# Which field effects matter at a charged trap?

A carrier escapes from a singly charged trap by drift and diffusion. The model uses rough values for nickel oxide at 300 K and a screening cloud that the field cannot deform. The trap's attraction equals $kT$ at the Coulomb radius $r_c$ and is screened over the length $\lambda$.

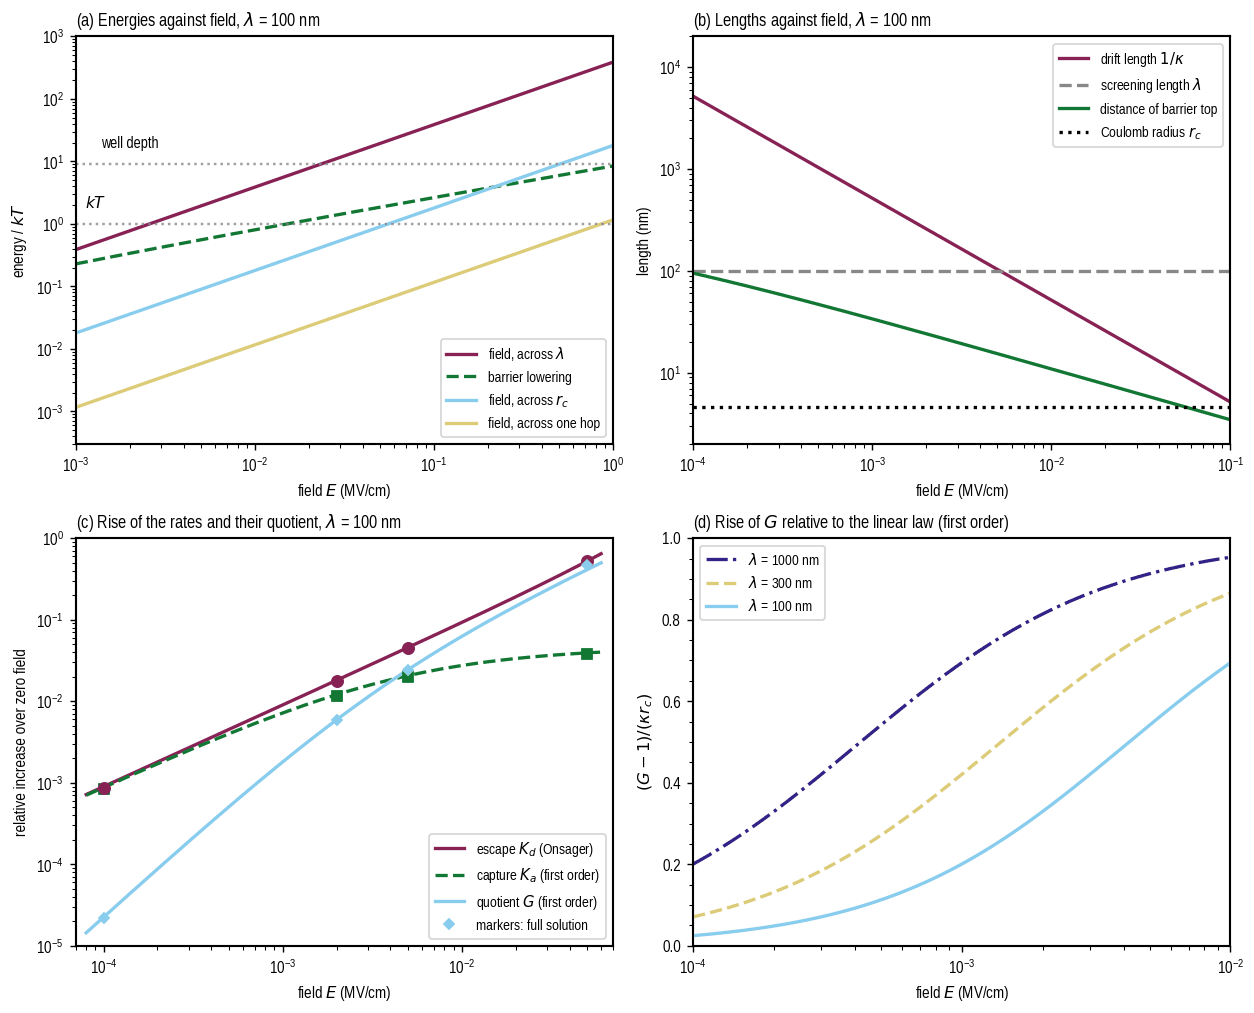

**1. Is 0.01 MV/cm a strong field?**

That depends on the distance. In (a), follow the three solid lines at this field: only the one for $\lambda$ lies above $kT$. Across $r_c$ the field supplies about $0.2\,kT$, and across one hop about $0.01\,kT$, which is negligible.

**2. When can the field's effect on capture be ignored?**

The balance between free and trapped carriers follows $G$, the escape rate $K_d$ over the capture rate $K_a$, relative to zero field. At the left of (c), escape and capture rise together and almost cancel in $G$. Where the green and light blue curves meet, capture offsets half of the escape rise. At 0.05 MV/cm it offsets only about a tenth, so ignoring it there is a fair approximation. The far left holds only for an isolated trap: in a film, the fields of other charged centres would dominate there.

**3. What sets the changeover?**

Panel (d) compares the rise of $G$ with $\kappa r_c$, the weak-field law without screening; over a length $1/\kappa$ the field supplies $2\,kT$. Find where each curve passes 0.5. Ten times the $\lambda$ needs a tenth of the field, so the product $E\lambda$ decides. Take the 100 nm field to the dark red line in (a): about $1.6\,kT$. A real screening cloud would deform at that energy, so this is a scale, not a prediction.

**4. At 0.01 MV/cm the barrier drops by about $0.8\,kT$. Does escape rise by $e^{0.8}$?**

That factor would mean a rise of about 120%; (c) shows about 9%. Panel (b) explains why: the barrier top lies well outside $r_c$, where the attraction is already weaker than $kT$ and the top is no bottleneck. Escape rises because carriers that wander as far as $1/\kappa$, about 50 nm, are swept away instead of returning.